Dear colleague,

Your oscillator, with its carrier at $f_0=10$ GHz and its lithium niobate modulator of half-wave voltage $V_\pi=4$ V, has a window of steady oscillation in the model below. The window opens at small-signal loop gain $g=1$. For a narrow filter and a delay long compared with the filter's response time it closes at $g=2.316$, where the amplitude begins to alternate from one round trip to the next. I derive both edges and then take the gain, the delay and the filter width through their small and large regimes.

\paragraph{The model and its three groups.}
The modulator is biased at quadrature, so a drive voltage $V$ sends the optical power $\frac12P_0[1+\sin(\pi V/V_\pi)]$ to the detector, with all optical losses included in $P_0$. A linear detector of responsivity $\rho$ and a linear amplifier of overall transimpedance $Z$ turn this power into a voltage. It returns to the modulator after a delay $T$ through a filter whose response to $e^{i\omega t}$ is
\begin{equation}
H(\omega)=\frac{1}{1+iQ(\omega/\omega_0-\omega_0/\omega)},
\label{eq:filter}
\end{equation}
where $\omega_0=2\pi f_0$, $Q=f_0/\Delta f$, and $\Delta f$ is the full width at half power. I leave out noise and take $V_\pi$, $\rho$ and $Z$ independent of frequency. The loop is non-inverting and $f_0T$ is an integer, so one loop mode lies at the centre of the filter. That is the mode I study.

The filter blocks the mean photocurrent. What remains is fixed by two voltages, $V_\pi$ and $\rho ZP_0/2$, and three times, $1/f_0$, $1/\Delta f$ and $T$. Five quantities in two dimensions leave three dimensionless groups, which I choose as $Q$ and
\begin{equation}
g=\frac{\pi\rho ZP_0}{2V_\pi},\qquad
\epsilon=\frac{\tau}{T},\qquad\text{with}\quad
\tau=\frac{2Q}{\omega_0}=\frac{1}{\pi\Delta f}.
\label{eq:groups}
\end{equation}
A threshold gain is therefore a function of $\epsilon$ and $Q$, and the voltage at threshold is $V_\pi$ times another such function. The modulator material enters through $V_\pi$.

Write $\pi V/V_\pi=\mathrm{Re}[A(t)e^{i\omega_0t}]$. For a drive of amplitude $x=|A|$ and phase $\psi$, the Jacobi--Anger expansion in Bessel functions gives
\begin{equation}
\sin(x\cos\psi)=2J_1(x)\cos\psi-2J_3(x)\cos3\psi+\dots
\label{eq:harmonics}
\end{equation}
At $\omega=\omega_0+\Omega$ the filter has $1/H=1+i\Omega\tau[1-\Omega/(2\omega_0)+\dots]$. My narrowband premises are that the harmonics are filtered out and that $|\Omega|\ll\omega_0$. Keeping the fundamental and the term linear in $\Omega$ removes $Q$ from the problem:
\begin{equation}
\tau\frac{dA}{dt}+A=2gJ_1(|A_T|)\frac{A_T}{|A_T|},\qquad A_T=A(t-T).
\label{eq:envelope}
\end{equation}
At $\epsilon=0$ the derivative drops out, and each round trip applies the map $x\mapsto M(x)=2gJ_1(x)$.

\paragraph{The two edges of the window.}
A constant amplitude obeys
\begin{equation}
g=\frac{x}{2J_1(x)}.
\label{eq:steady}
\end{equation}
I follow the branch $0<x<k$ that grows from zero, where $k=3.832$ is the first positive zero of $J_1$. Put $A=x+u+iv$ with $u$ and $v$ small and real. The right side of \eqref{eq:envelope} multiplies the phase perturbation $v$ by $2gJ_1/x=1$ and the amplitude perturbation $u$ by
\begin{equation}
\mu=2gJ_1'(x)=\frac{xJ_1'(x)}{J_1(x)}=2gJ_0(x)-1,
\label{eq:mu}
\end{equation}
where I used $J_1'=J_0-J_1/x$. Amplitude perturbations proportional to $e^{st}$ thus satisfy
\begin{equation}
1+s\tau=\mu e^{-sT}.
\label{eq:char}
\end{equation}
For $\mathrm{Re}\,s\ge0$ the left side has modulus at least 1 and the right side at most $|\mu|$, so $|\mu|<1$ ensures decay at any $\epsilon$. The phase obeys the same equation with 1 in place of $\mu$. Its root $s=0$ is a constant phase shift, and for $\epsilon>0$ its other roots decay.

Perturbations of $A=0$ obey \eqref{eq:char} with $g$ in place of $\mu$. They decay for $g<1$, while for $g>1$ there is a positive real root. Oscillation therefore starts at $g=1$, whatever $\epsilon$ is.

The product expansion of $J_1$ over its positive zeros $k_n$ gives $\mu=1-2\sum_n x^2/(k_n^2-x^2)$, so $\mu$ falls monotonically from 1 to $-\infty$ along the branch. Equation \eqref{eq:steady} and Bessel's equation give
\begin{equation}
\frac{d\ln g}{d\ln x}=1-\mu,\qquad
\frac{d\mu}{d\ln x}=1-\mu^2-x^2.
\label{eq:slopes}
\end{equation}
Hence $g$ rises monotonically with $x$, and the map loses stability at the single point where $\mu=-1$. By \eqref{eq:mu} this is where $J_0(x)=0$. Calling the first zero of $J_0$ by the name $j$, we have
\begin{equation}
x=j=2.405,\qquad g=g_0=\frac{j}{2J_1(j)}=2.316.
\label{eq:threshold}
\end{equation}

\paragraph{Small and large gain.}
Near the start, \eqref{eq:steady} and \eqref{eq:mu} expand as $g=1+x^2/8+x^4/96+\dots$ and $\mu=1-x^2/4-x^4/96-\dots$. Inverting in $h=g-1$ gives
\begin{equation}
x^2=8h\left(1-\frac{2h}{3}\right)+O(h^3),\qquad
\mu=1-2h+\frac{2h^2}{3}+O(h^3).
\end{equation}
The slow root of \eqref{eq:char} is then $s=-2h/(T+\tau)$ to leading order. The microwave power rises linearly with the excess gain, and the settling time diverges as $1/h$.

At large gain $x$ approaches $k$. With $\beta=-J_0(k)=0.4028$ we have $J_1\simeq\beta(k-x)$, while $J_0$ is stationary at $k$. It follows that
\begin{equation}
x=k-\frac{k}{2\beta g}+O(g^{-2}),\qquad
\mu=-2\beta g-1+O(g^{-1}).
\label{eq:largeg}
\end{equation}
The amplitude saturates, but its response to a perturbation grows in proportion to $g$. The crossover between the two regimes is the maximum of $J_1$, at $x=1.841$ and $g=1.582$, where $\mu=0$. Below this gain the map relaxes monotonically; above it a perturbation changes sign on each round trip.

\paragraph{Just above the instability.}
Let $\eta=g/g_0-1$ and $\mu=-1-\delta$. At the threshold \eqref{eq:slopes} gives $d\mu/d\ln g=-j^2/2$, so
\begin{equation}
\delta=\frac{j^2}{2}\eta+O(\eta^2).
\label{eq:delta}
\end{equation}
In the map the alternating perturbation grows at the rate $\ln|\mu|/T\simeq j^2\eta/(2T)$.

To find where it settles, expand the map about its fixed point as $u\mapsto\mu u+c_2u^2+c_3u^3$. Bessel's equation and its derivative, with $M=j$ and $M'=-1$ at the threshold, give
\begin{equation}
c_2=\frac{2-j^2}{2j},\qquad c_3=\frac{j^2-3}{3j^2},\qquad
C=c_2^2+c_3=\frac{3j^2-8}{12}.
\end{equation}
Two round trips send $u$ to $(1+2\delta)u-2Cu^3$, with terms kept through order $\delta^{3/2}$ for $u$ of order $\delta^{1/2}$. Since $C=0.779$ is positive, there is a two-cycle with $u^2=\delta/C$. Its multiplier is $1-4\delta$, so it is stable for small $\delta>0$. The envelope alternates with period $2T$ between levels $x_+$ and $x_-$, and to leading order the depth is
\begin{equation}
\frac{x_+-x_-}{x_++x_-}=\sqrt{\frac{6\eta}{3j^2-8}}.
\label{eq:depth}
\end{equation}
The modulation thus grows continuously from zero as you raise the gain.

\paragraph{Long and short delay.}
For $\epsilon>0$, roots of \eqref{eq:char} with $\mathrm{Re}\,s\ge0$ are bounded by $|1+s\tau|\le|\mu|$, so they have to enter through the imaginary axis. Setting $s=i\theta/T$ with $\theta>0$ and $\mu<0$, and separating phase and modulus, gives
\begin{equation}
\theta+\arctan(\epsilon\theta)=n\pi,\qquad
|\mu|=\sqrt{1+\epsilon^2\theta^2},\qquad n=1,3,5,\dots
\label{eq:hopf}
\end{equation}
Along a root, $d\ln|\mu|/ds=T+\tau/(1+s\tau)$, whose real part is positive on the imaginary axis. Each crossing is therefore into the unstable half plane as the gain rises, and $n=1$ comes first. It defines the threshold $g_c(\epsilon)$ through \eqref{eq:steady} and \eqref{eq:mu}, and the modulation frequency $f_m=\theta/(2\pi T)$.

For $n=1$ the conditions read $\epsilon=-\tan\theta/\theta$ and $\mu=1/\cos\theta$. As $\theta$ falls from $\pi$ to $\pi/2$, both $\epsilon$ and $|\mu|$ rise without bound. So $g_c$ increases with $\epsilon$, and $g_0$ is its lower bound.

For a long delay, $\epsilon\ll1$, we have $\theta=n\pi/(1+\epsilon)+O(\epsilon^3)$ at fixed $n$, and hence $\delta=\frac12n^2\pi^2\epsilon^2(1-2\epsilon)+O(\epsilon^4)$. With \eqref{eq:delta} and $n=1$,
\begin{equation}
g_c=g_0\left[1+\frac{\pi^2\epsilon^2}{j^2}(1-2\epsilon)+O(\epsilon^4)\right],
\qquad f_m\simeq\frac{1}{2(T+\tau)}.
\label{eq:long}
\end{equation}
The filter lengthens the period at first order in $\epsilon$, by adding its group delay $\tau$. It raises the threshold at second order, by attenuating the sidebands at $f_0\pm f_m$.

The higher roots turn unstable at $\eta\simeq(n\pi\epsilon/j)^2$. Between the thresholds for $n=1$ and $n=3$ a single pair of roots grows, and the growing modulation is sinusoidal. For $\eta\gg(\pi\epsilon/j)^2$ many odd harmonics grow together, as all of them do in the map. The excess gain $(\pi\epsilon/j)^2$ thus marks the crossover to the regime of the map.

For a short delay, $\epsilon\gg1$, rewrite the phase condition as $\theta=\pi/2+\arctan[1/(\epsilon\theta)]$. Then $\theta=\pi/2+2/(\pi\epsilon)+O(\epsilon^{-2})$ and $|\mu|=\pi\epsilon/2+2/\pi+O(\epsilon^{-1})$. With \eqref{eq:largeg},
\begin{equation}
g_c=\frac{1}{2\beta}\left(\frac{\pi\epsilon}{2}+\frac{2}{\pi}-1\right)+O(\epsilon^{-1}),
\qquad f_m\simeq\frac{1}{4T}\left(1+\frac{4}{\pi^2\epsilon}\right).
\label{eq:short}
\end{equation}
The threshold now scales as $1/(T\Delta f)$, and the period tends to $4T$.

I place the crossover between long and short delay where the sidebands sit at the filter's half-power points, $\epsilon\theta=1$. There $\theta=3\pi/4$, $\mu=-\sqrt2$ and $\epsilon=4/(3\pi)$, which means
\begin{equation}
T\Delta f=\frac34,\qquad g_c=2.66.
\end{equation}

\paragraph{Narrow and wide filter.}
The group $Q$ measures the two terms dropped from \eqref{eq:envelope}. By \eqref{eq:filter}, $|H(3\omega_0)|=(1+64Q^2/9)^{-1/2}\simeq3/(8Q)$ at large $Q$. To leading order the third harmonic at the modulator, relative to the fundamental, and the relative correction to the filter term $i\Omega\tau$ at $\Omega=\theta/T$ have the sizes
\begin{equation}
r_3=\frac{3g|J_3(x)|}{4Qx},\qquad
r_f=\frac{\Omega}{2\omega_0}=\frac{\theta\epsilon}{4Q}.
\label{eq:dropped}
\end{equation}
At the short-delay threshold $g_c$ is proportional to $\epsilon$, so both are of order $\epsilon/Q$. At the threshold gain $g_c$, the narrowband premises therefore amount to $Q\gg1$ and $\epsilon\ll Q$, and \eqref{eq:short} belongs to the range $1\ll\epsilon\ll Q$.

The third harmonic reaches half-power transmission at $Q=3/8$, the crossover to a wide filter. For $Q\ll1$, harmonic number $l$ has $H\simeq1-iQ(l-1/l)$ as long as $l\ll1/Q$. In the limiting model with $H=1$ for all harmonics, the loop acts on the instantaneous drive $y=\pi V/V_\pi$ as $y\mapsto g\sin y$. A square wave between levels $\pm y$ repeats itself if $y=g\sin y$, on a branch that again starts at $g=1$. A change of level is multiplied by $g\cos y=y\cot y$, which reaches $-1$ at $y=2.029$ and $g=\sqrt{1+y^2}=2.262$. This is the wide-filter counterpart of \eqref{eq:threshold}.

\paragraph{Numbers for your oscillator.}
The voltage amplitude is $xV_\pi/\pi$. It is 2.34 V at the maximum of $J_1$ and 3.06 V at the long-delay threshold, and the branch ends at 4.88 V. These values follow from your $V_\pi$ and the narrowband model.

For powers I assume a model loop with $\rho=0.8$ A/W, $Z=500\ \Omega$ and a modulator load $R_L=50\ \Omega$. Oscillation starts at $P_0=6.37$ mW, and the long-delay instability sets in at $P_0=14.7$ mW. The drive power there is $(jV_\pi/\pi)^2/(2R_L)=93.8$ mW. The two optical thresholds scale as $V_\pi/(\rho Z)$ and the drive power as $V_\pi^2/R_L$. The width of the window is independent of these choices: it is $10\log_{10}g_0=3.65$ dB in optical power, or $20\log_{10}g_0=7.30$ dB in amplifier gain.

I also assume a filter width $\Delta f=10$ MHz, so that $Q=1000$, $\tau=31.8$ ns, and the delay crossover lies at $T=75$ ns. Solving \eqref{eq:hopf}, \eqref{eq:mu} and \eqref{eq:steady} numerically for four assumed delays gives these thresholds of the model:

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (ns) & $\epsilon$ & $g_c$ & amplitude (V) & $f_m$ (MHz)\\
\hline
5000 & 0.00637 & 2.316 & 3.06 & 0.0994\\
500 & 0.0637 & 2.330 & 3.07 & 0.941\\
50 & 0.637 & 2.920 & 3.38 & 6.98\\
5 & 6.37 & 12.69 & 4.45 & 53.0\\
\hline
\end{tabular}
\end{center}

The long-delay formula \eqref{eq:long} gives $g_c=2.330$ for the second row, and the short-delay formula \eqref{eq:short} gives $g_c=11.96$ for the last. The dropped terms \eqref{eq:dropped} are $r_3=144$ and $r_f=4.97$ parts per million in the first row, and $r_3=0.105$ and $r_f=0.265$ per cent in the last.

The plot below shows the threshold $g_c$ against the delay at fixed $\Delta f=10$ MHz, with the window of steady oscillation lying between $g=1$ and the numerical curve. For delays beyond the crossover at $T=75$ ns the upper edge flattens onto $g_0=2.316$. For shorter delays the window widens, and $g_c$ approaches the short-delay formula \eqref{eq:short}, which holds only for $T\ll\tau$.

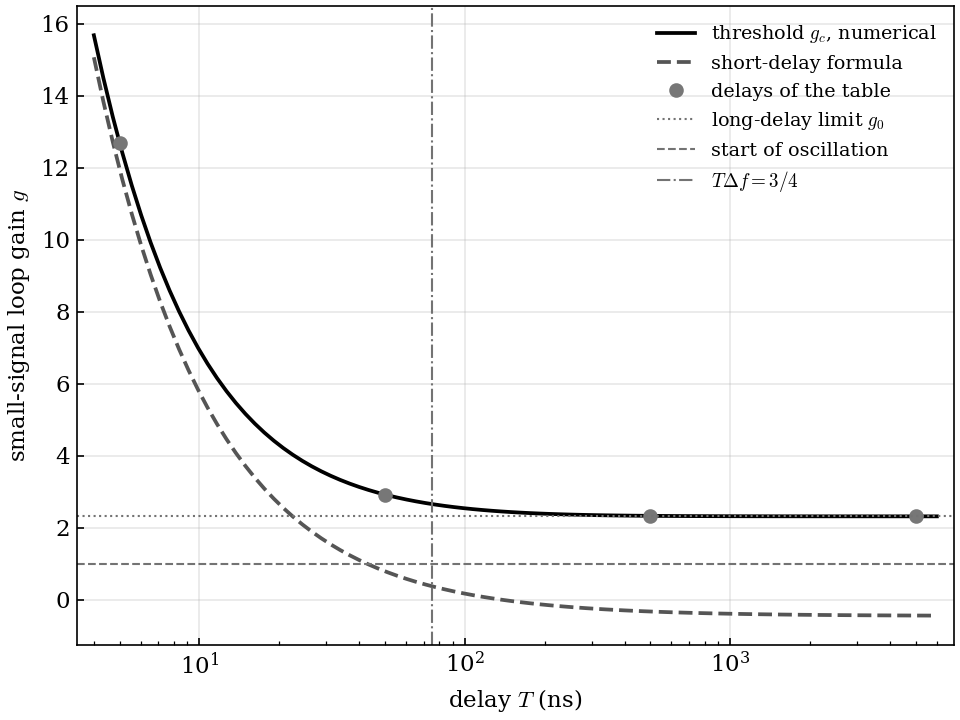

With the longest delay, $g_c$ exceeds $g_0$ by 68 parts per million. If you set the gain at $\eta=0.01$, more than a hundred times this shift, you are in the regime of the map. To leading order it predicts sidebands at odd multiples of $1/(2T)=100$ kHz from the carrier, which grow by a factor $e$ every 0.173 ms until the envelope alternates with the depth \eqref{eq:depth} of 8.0 per cent.